# How a GaN cap depletes the electron gas

**Lecturer:** Let $z$ run from the surface at $z=0$ down into the crystal. A GaN cap fills $0<z<t$, an AlGaN barrier fills $t<z<t+d$, and a thick GaN buffer lies below. The premises are these.

- $q>0$ is the elementary charge and $F$ is the electric field along $+z$. The band edges $E_C$ and $E_V$ are measured from the Fermi level, which is flat. Inside a layer $dE_C/dz=qF$.
- Cap and buffer have equal polarisation. The polarisation step leaves a bound sheet charge $+\sigma$ at the barrier/buffer interface and $-\sigma$ at the cap/barrier interface, with $\sigma>0$. One permittivity $\varepsilon$ serves all layers.
- There are no dopants or trapped charges inside the layers, and the field deep in the buffer is zero. The electron gas, $n_s$ per area, sits in the buffer against the barrier.
- States below the Fermi level are full and those above it are empty.
- At the surface $E_C(0)=q\phi_b$. The barrier's conduction edge lies $\Delta E_C>0$ above that of GaN, and its valence edge lies $\Delta E_V>0$ below.
- $E_F$ is the height of the Fermi level above the buffer's conduction edge at the barrier, so $E_C=-E_F$ there.

## Problem 1: the two fields

*Find the fields in the barrier and in the cap, assuming that the cap holds no holes.*

**Student:** The cap is undoped GaN, like the buffer. Its field should be zero too.

**Lecturer:** Equal material does not fix the field; the charge below it does. Apply Gauss's law from the barrier to the deep buffer, enclosing $\sigma-qn_s$:

$$\varepsilon(0-F_b)=\sigma-qn_s\quad\Rightarrow\quad F_b=-\frac{\sigma-qn_s}{\varepsilon}.$$

Then cross the upper interface, which holds $-\sigma$:

$$\varepsilon(F_b-F_c)=-\sigma\quad\Rightarrow\quad F_c=\frac{qn_s}{\varepsilon}.$$

**Student:** So the bound charges drop out of the cap field. What charge is left to produce it?

**Lecturer:** The surface charge. The two bound sheets add to zero, so neutrality requires $+qn_s$ at the surface to balance the gas. The cap lies between these two charges, and its conduction edge rises with depth.

## Problem 2: the density under a cap

*Follow the conduction edge from the surface to the buffer and solve for $n_s$.*

**Lecturer:** Add the changes in order:

$$q\phi_b+\frac{q^2n_st}{\varepsilon}+\Delta E_C-\frac{q(\sigma-qn_s)d}{\varepsilon}-\Delta E_C=-E_F.$$

**Student:** You step up by $\Delta E_C$ and down by the same amount. But the formula for a bare barrier contains $\Delta E_C$. Have you lost it?

**Lecturer:** A bare barrier has one GaN interface, so its path has one step. Here the path starts and ends in GaN, and the two steps cancel. Multiply by $\varepsilon/q$ and collect $n_s$:

$$\boxed{\,qn_s=\frac{\sigma d-\varepsilon\left(\phi_b+E_F/q\right)}{d+t}\,}$$

For a bare barrier with surface barrier $\phi_A$, the same walk gives

$$qn_s=\frac{\sigma d-\varepsilon(\phi_A-\Delta E_C/q+E_F/q)}{d}.$$

This agrees with the limit $t\to0$ if $\phi_A=\phi_b+\Delta E_C/q$. That bare barrier is the reference for the loss caused by the cap.

## Problem 3: closing the equation

*Express $E_F$ through $n_s$, and show that $n_s$ falls as $t$ grows at fixed $\phi_b$.*

**Student:** I was about to object. $E_F$ depends on $n_s$, so your boxed result has the unknown on both sides.

**Lecturer:** It does, so we need a model of the well. Let $N(z)$ be the number of electrons per area deeper than $z$. Gauss's law gives the field $qN/\varepsilon$ in the gas, and its average over the electrons is

$$\frac{1}{n_s}\int_0^{n_s}\frac{qN}{\varepsilon}\,dN=\frac{qn_s}{2\varepsilon}.$$

Replace the well by a triangular one with this uniform field and a hard wall at the barrier. For effective mass $m$, the solutions that decay into the buffer are Airy functions $\mathrm{Ai}$. The wall selects the levels

$$E_i=a_i\left(\frac{\hbar^2}{2m}\right)^{1/3}\left(\frac{q^2n_s}{2\varepsilon}\right)^{2/3},$$

where $-a_i$ is the $i$-th zero of $\mathrm{Ai}$, with $a_1=$ 2.338 and $a_2=$ 4.088. A parabolic subband with two spin states holds $m(E_F-E_1)/(\pi\hbar^2)$ electrons per area. With the first subband alone occupied,

$$E_F(n_s)=E_1(n_s)+\frac{\pi\hbar^2n_s}{m}.$$

Now put the unknown on one side:

$$qn_s(d+t)+\frac{\varepsilon E_F(n_s)}{q}=\sigma d-\varepsilon\phi_b.$$

The left side starts at zero and increases with $n_s$. If $\sigma d>\varepsilon\phi_b$, there is one positive solution. A larger $t$ raises the left side at given $n_s$, so the solution must fall.

**Student:** Then a thick enough cap removes the gas completely.

**Lecturer:** Not within this equation. The right side does not contain $t$, so the solution stays positive at every finite $t$. The threshold thickness of the barrier, $d_0=\varepsilon\phi_b/\sigma$, is the same with and without the cap.

## Problem 4: when holes enter the cap

*Find the cap thickness up to which the assumption of no holes is secured.*

**Student:** You assumed the holes away in Problem 1. The cap's bands bend upward, so its valence edge must approach the Fermi level.

**Lecturer:** Yes, and it is highest at the bottom of the cap. With the GaN gap $E_g$, the edge there is

$$E_V(t^-)=q\phi_b+\frac{q^2n_st}{\varepsilon}-E_g.$$

Hole states in the cap lie at or below this highest edge. They are therefore all filled with electrons if

$$q\phi_b+\frac{q^2n_st}{\varepsilon}<E_g.$$

**Student:** But $n_s$ falls while $t$ grows. The product could go either way.

**Lecturer:** Use the walk of Problem 2 to write the left side as $q(\sigma-qn_s)d/\varepsilon-E_F$. Both $n_s$ and $E_F$ fall as $t$ grows, so this expression rises. For $q\phi_b<E_g<q\sigma d/\varepsilon$ it reaches $E_g$ at one thickness $t_c$, where the density is $n_c$:

$$\frac{q(\sigma-qn_c)d}{\varepsilon}=E_g+E_F(n_c),\qquad t_c=\frac{\varepsilon(E_g/q-\phi_b)}{qn_c}.$$

Up to $t_c$ the boxed result stands on its premises.

## Problem 5: a thin cap on an AlGaN barrier

*Apply the result to a 5 nm GaN cap on a 25 nm Al$_x$Ga$_{1-x}$N barrier with $x=$ 0.3. Find the density, its loss against the reference, and the limit set by holes.*

**Lecturer:** Two compiled values for GaN at 300 K enter: the gap, 3.44 eV (Wing 2021), and the static dielectric constant along $c$, 10.4 (Ioffe Institute). The latter is assumed for the barrier as well. The other parameters are assumed: $\sigma/q=$ 1.5 × 10¹³ cm$^{-2}$, $\phi_b=$ 1.0 V and $m=$ 0.2 electron masses.

**Student:** Then the answer belongs to your model, not to a particular wafer.

**Lecturer:** Agreed. The polarisation term is $\sigma d/\varepsilon=$ 6.52 V. Solving the closed equation of Problem 3 gives:

| Structure | $n_s$ (cm$^{-2}$) | $E_F$ (eV) |
|---|---|---|
| reference, $t=0$ | 1.17 × 10¹³ | 0.433 |
| with the cap | 9.86 × 10¹² | 0.380 |

Check the capped row in the boxed result:

$$n_s=\frac{\varepsilon}{q(d+t)}\left(\frac{\sigma d}{\varepsilon}-\phi_b-\frac{E_F}{q}\right).$$

The bracket is 5.15 V and the total thickness is 30 nm, which returns 9.86 × 10¹² cm$^{-2}$.

**Student:** With the numerator fixed, the density would scale as $d/(d+t)$. That is a loss of 16.7 percent. Does your table agree?

**Lecturer:** The table gives a loss of 15.8 percent. It is smaller because $E_F$ falls with the density, which raises the numerator.

Compared with a thicker barrier, a thinner one holds fewer electrons under the same cap and loses more of them as the cap grows. The plot shows this with $n_s$ from the closed equation against $t$ for three barrier thicknesses $d$, with $\sigma$, $\phi_b$, $\varepsilon$ and $m$ held at the values above.

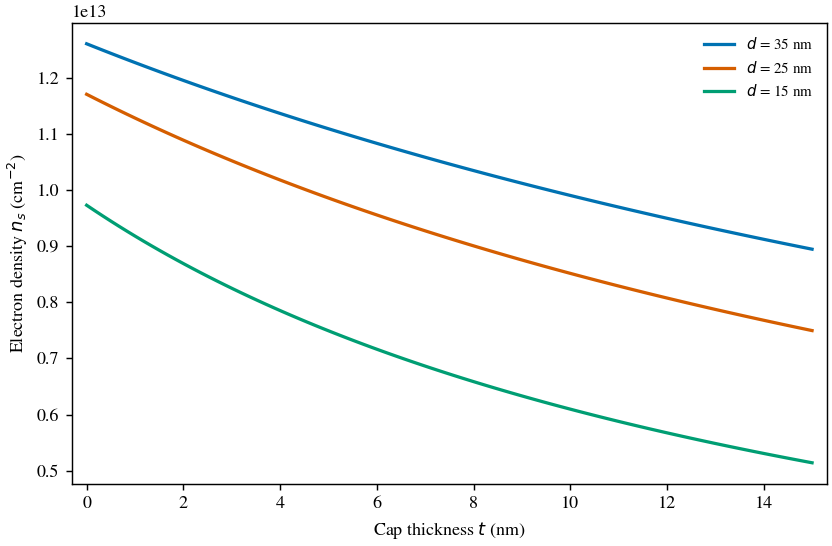

**Student:** And the second subband? You left it empty.

**Lecturer:** At the reference density the second level lies 0.513 eV above the conduction edge at the barrier, higher than $E_F=$ 0.433 eV. The spacing $E_2-E_1$ scales as $n_s^{2/3}$ and the filling $E_F-E_1$ as $n_s$. The second level therefore stays empty at every lower density, including those under a cap.

**Student:** That leaves the holes.

**Lecturer:** At the bottom of the cap the valence edge lies 1.58 eV below the Fermi level, so the cap holds no holes. The limit is $t_c=$ 21.7 nm, where the density is 6.46 × 10¹² cm$^{-2}$. The given cap is thinner than $t_c$. In this model it lowers the gas density from 1.17 × 10¹³ to 9.86 × 10¹² cm$^{-2}$.